\section*{How the dewetting wavelength of a metal film responds to process changes}

A continuous metal film, 5 nm thick, lies on an oxide and is annealed at 800 K. An attraction between its two interfaces makes long ripples in the thickness grow. Which ripple grows fastest, and how do its wavelength and growth time respond when the thickness, the underlayer, the surface energy or the temperature is changed, one at a time?

\subsection*{The model}

The film is a uniform, unstrained continuum on a flat, rigid substrate, with an isotropic surface energy $\gamma$. Atoms move by diffusion along the free surface, and none are deposited or evaporated. The local thickness $H(x,t)$ varies with small slope along one direction $x$. The interaction of the two interfaces adds the energy per area
\begin{equation}
W(H)=-\frac{A}{12\pi H^2},\qquad A>0,
\end{equation}
where a positive Hamaker constant $A$ means attraction. Apart from a constant, the free energy per unit width is
\begin{equation}
F=\int\left[\frac{\gamma}{2}\left(\partial_x H\right)^2+W(H)\right]dx .
\end{equation}

An atom of volume $\Omega$ has the chemical potential $\mu=\Omega\,\delta F/\delta H=\Omega[-\gamma\,\partial_x^2H+W'(H)]$. With $\nu$ mobile atoms per area and a diffusivity $D=D_0\exp(-E/k_BT)$, the Nernst--Einstein relation gives the surface flux $j=-(\nu D/k_BT)\,\partial_x\mu$. Conservation of atoms, $\partial_tH=-\Omega\,\partial_xj$, then yields
\begin{equation}
\partial_tH=M\,\partial_x^2\left[-\gamma\,\partial_x^2H+\frac{A}{6\pi H^3}\right],
\qquad
M=\frac{\nu\Omega^2D_0}{k_BT}\,e^{-E/k_BT}.
\label{eq:motion}
\end{equation}
The mobility $M$ is constant during an isothermal anneal. We take $\gamma$, $A$, $\nu$, $\Omega$, $D_0$ and $E$ to be independent of temperature.

\subsection*{The fastest ripple}

Put $H=h+a(t)\cos kx$, with $|a|\ll h$ and $|a|k\ll1$. To second order in $a$, the ripple changes the mean energy per area by
\begin{equation}
\Delta f=\frac{a^2}{4}\left(\gamma k^2-B\right),
\qquad
B=-W''(h)=\frac{A}{2\pi h^4}.
\end{equation}
The term $\gamma k^2$ is the cost of extra surface. The term $B$ is the drive: because $W$ is concave, the troughs release more interaction energy than the crests take up.

To first order in $a$, Eq.~\eqref{eq:motion} gives $a\propto e^{\sigma t}$ with
\begin{equation}
\sigma(k)=Mk^2\left(B-\gamma k^2\right).
\label{eq:rate}
\end{equation}
Ripples with $k^2>B/\gamma$ decay. Very long ripples grow slowly, since the transport factor $Mk^2$ is small. Setting $d\sigma/dk=0$ locates the maximum between these limits at $k_m^2=B/(2\gamma)$. The fastest-growing wavelength is therefore
\begin{equation}
\lambda_m=\frac{2\pi}{k_m}=4\pi^{3/2}h^2\sqrt{\frac{\gamma}{A}},
\label{eq:lambda}
\end{equation}
and the time in which its amplitude grows by a factor $e$ is
\begin{equation}
\tau=\frac{1}{\sigma(k_m)}=\frac{4\gamma}{MB^2}=\frac{16\pi^2\gamma h^8}{MA^2}.
\label{eq:tau}
\end{equation}
The boundary between decay and growth lies at the wavelength $\lambda_m/\sqrt2$.

For the baseline we assume $\gamma=1.5$ J/m$^2$, $A=1$ eV, $\Omega=0.02$ nm$^3$, $\nu=15$ nm$^{-2}$, $D_0=0.01$ cm$^2$/s and $E=0.8$ eV. All results below belong to this model metal. Equations~\eqref{eq:lambda} and \eqref{eq:tau} give $\lambda_m=1704$ nm and $\tau=727$ s.

\subsection*{Rules for predicting a response}

Logarithmic differentiation gives the response to small changes:
\begin{equation}
\frac{d\lambda_m}{\lambda_m}=2\frac{dh}{h}-\frac12\frac{dA}{A}+\frac12\frac{d\gamma}{\gamma},
\label{eq:dlambda}
\end{equation}
\begin{equation}
\frac{d\tau}{\tau}=8\frac{dh}{h}-2\frac{dA}{A}+\frac{d\gamma}{\gamma}
-\left(\frac{E}{k_BT}-1\right)\frac{dT}{T}.
\label{eq:dtau}
\end{equation}
For finite changes, label the baseline 0 and the changed state 1, and define $b=B_1/B_0$, $g=\gamma_1/\gamma_0$ and $m=M_1/M_0$. Then
\begin{equation}
\frac{\lambda_{m,1}}{\lambda_{m,0}}=\sqrt{\frac{g}{b}},
\qquad
\frac{\tau_1}{\tau_0}=\frac{g}{mb^2}.
\label{eq:ratios}
\end{equation}
We also follow the ripple that was fastest in the baseline, with wavenumber $k_{m,0}$. Inserting $B_0=2\gamma_0k_{m,0}^2$ into Eq.~\eqref{eq:rate} gives its new rate relative to its old one:
\begin{equation}
S=\frac{\sigma_1(k_{m,0})}{\sigma_0(k_{m,0})}=m\,(2b-g).
\label{eq:S}
\end{equation}

\subsection*{Change 1: a thicker film}

The thickness rises by 10\%, to 5.5 nm.

\emph{Reasoning.} The interfaces are farther apart, so the drive $B$ weakens while the surface cost stays the same. The balance moves to longer ripples. Atoms must then travel farther under a weaker drive, so growth slows. Equations~\eqref{eq:dlambda} and \eqref{eq:dtau} estimate a rise of 20\% in wavelength and 80\% in growth time.

\emph{Calculation.} With $b=0.683$ and $g=m=1$, Eq.~\eqref{eq:ratios} gives rises of 21\% and 114\%. Both exceed the linear estimates, because $h^2$ and $h^8$ curve upward. The formerly fastest ripple keeps a fraction $S=0.366$ of its rate. It stops growing at $b=1/2$, that is, at a thickness of $2^{1/4}h_0=5.95$ nm.

\subsection*{Change 2: an underlayer with weaker attraction}

A different underlayer is assumed to halve the Hamaker constant, to 0.5 eV, with $\gamma$ and $M$ unchanged.

\emph{Reasoning.} The drive halves, so the signs are those of a thicker film: longer ripples and slower growth. The optimum $k_m^2$ follows $B$ and halves too. The peak rate contains both the transport factor $Mk_m^2$ and the net drive $B-\gamma k_m^2=B/2$, so it should fall to one quarter.

\emph{Calculation.} With $b=1/2$, the wavelength grows by $\sqrt2$, to 2410 nm, and the growth time by 4, to 2909 s. Equation~\eqref{eq:S} gives $S=0$: the formerly fastest ripple now sits on the boundary between growth and decay, while longer ripples still grow. Since $h$ and $A$ enter Eq.~\eqref{eq:rate} through $B$ alone, this underlayer has the same effect on every growth rate as thickening the film to 5.95 nm.

\subsection*{Change 3: a lower surface energy}

A different annealing ambient is assumed to lower $\gamma$ by 20\%, to 1.2 J/m$^2$, with $A$ and $M$ unchanged.

\emph{Reasoning.} Surface energy is the term that opposes rippling. Lowering it makes shorter ripples affordable, and these need transport over shorter distances. The film should ripple more finely and sooner. The linear estimates are a fall of 10\% in wavelength and 20\% in growth time.

\emph{Calculation.} With $g=0.80$ and $b=m=1$, the wavelength falls by 10.6\% and the growth time by 20\%. The latter equals its estimate because $\tau$ is proportional to $\gamma$. The formerly fastest ripple speeds up by $S=1.20$, and the new fastest ripple outruns it, at 1.25 times the baseline peak rate.

\subsection*{Change 4: a hotter anneal}

The temperature rises by 50 K, to 850 K.

\emph{Reasoning.} Temperature enters the model through $M$, which multiplies every rate in Eq.~\eqref{eq:rate} by the same factor. The peak therefore stays at the same wavelength. Since $E/k_BT=11.6$ exceeds 1, the Arrhenius factor outweighs the prefactor $1/T$ and growth accelerates. Holding the coefficient in Eq.~\eqref{eq:dtau} at its baseline value estimates $\tau_1/\tau_0\approx(T_1/T_0)^{1-E/k_BT_0}=0.526$.

\emph{Calculation.} The mobility ratio is
\begin{equation}
m=\frac{T_0}{T_1}\exp\left[\frac{E}{k_B}\left(\frac{1}{T_0}-\frac{1}{T_1}\right)\right]=1.86.
\end{equation}
With $b=g=1$, the wavelength is unchanged, $S=m$, and $\tau_1/\tau_0=0.537$.

\subsection*{The changes compared}

In an anneal of duration $t_a=1200$ s, the fastest ripple of each case gains the amplitude factor $G=\exp(t_a/\tau)$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\lambda_m$ (nm) & $\tau$ (s) & $S$ & $G$ \\
\hline
Baseline & 1704 & 727 & 1 & 5.21 \\
Thicker film & 2062 & 1559 & 0.366 & 2.16 \\
Weaker attraction & 2410 & 2909 & 0 & 1.51 \\
Lower surface energy & 1524 & 582 & 1.20 & 7.87 \\
Hotter anneal & 1704 & 390 & 1.86 & 21.6 \\
\hline
\end{tabular}
\end{center}

For an assumed initial amplitude of 0.01 nm, each of these ripples stays below a twentieth of the film thickness and its slope below a hundredth, in keeping with the premises of small amplitude and small slope.

The table separates two kinds of control. Thickness, attraction and surface energy move both the wavelength and the growth time, whereas temperature moves the growth time and leaves the wavelength fixed. By Eq.~\eqref{eq:ratios}, the 5.5 nm film regains the baseline growth time when $m=1/b^2$, which requires an anneal at 862 K. Its fastest wavelength then remains 21\% longer than that of the baseline.

Compared with the baseline, the thicker film and the weaker attraction lower the peak growth rate and move it to longer wavelengths, the lower surface energy raises it and moves it to a shorter one, and the hotter anneal raises it without a shift. The figure shows this by plotting the rate of Eq.~\eqref{eq:rate}, in units of the baseline peak rate $1/\tau_0$, against wavelength for the five cases in the table, with all but the changed parameter held at their baseline values. Each curve crosses the vertical line at 1704 nm at the height $S$, which is zero for the weaker attraction.

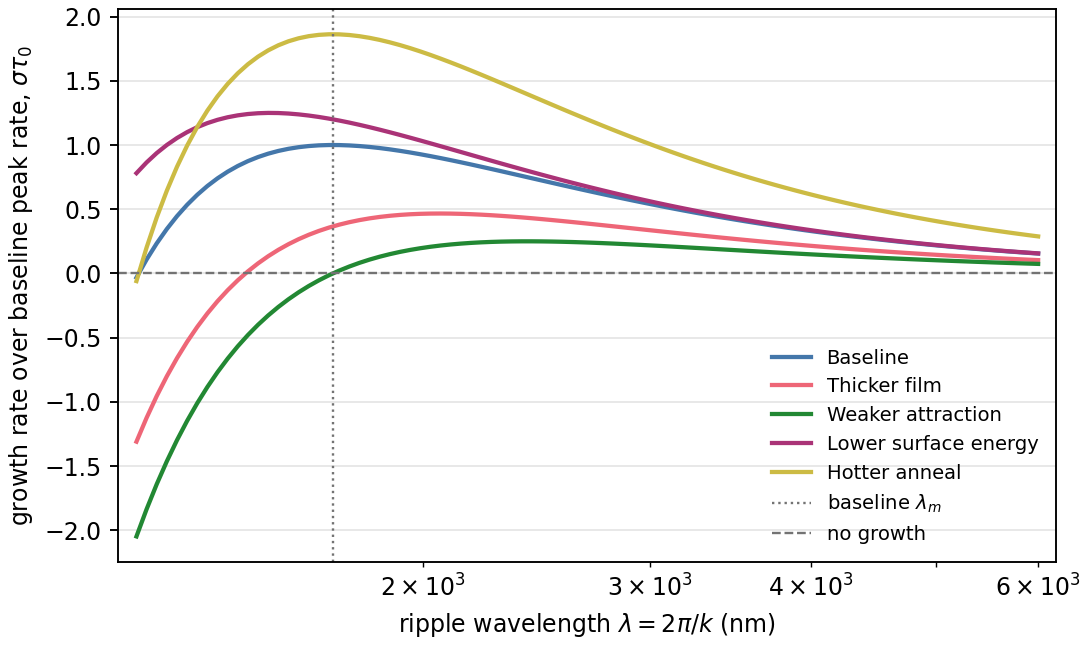

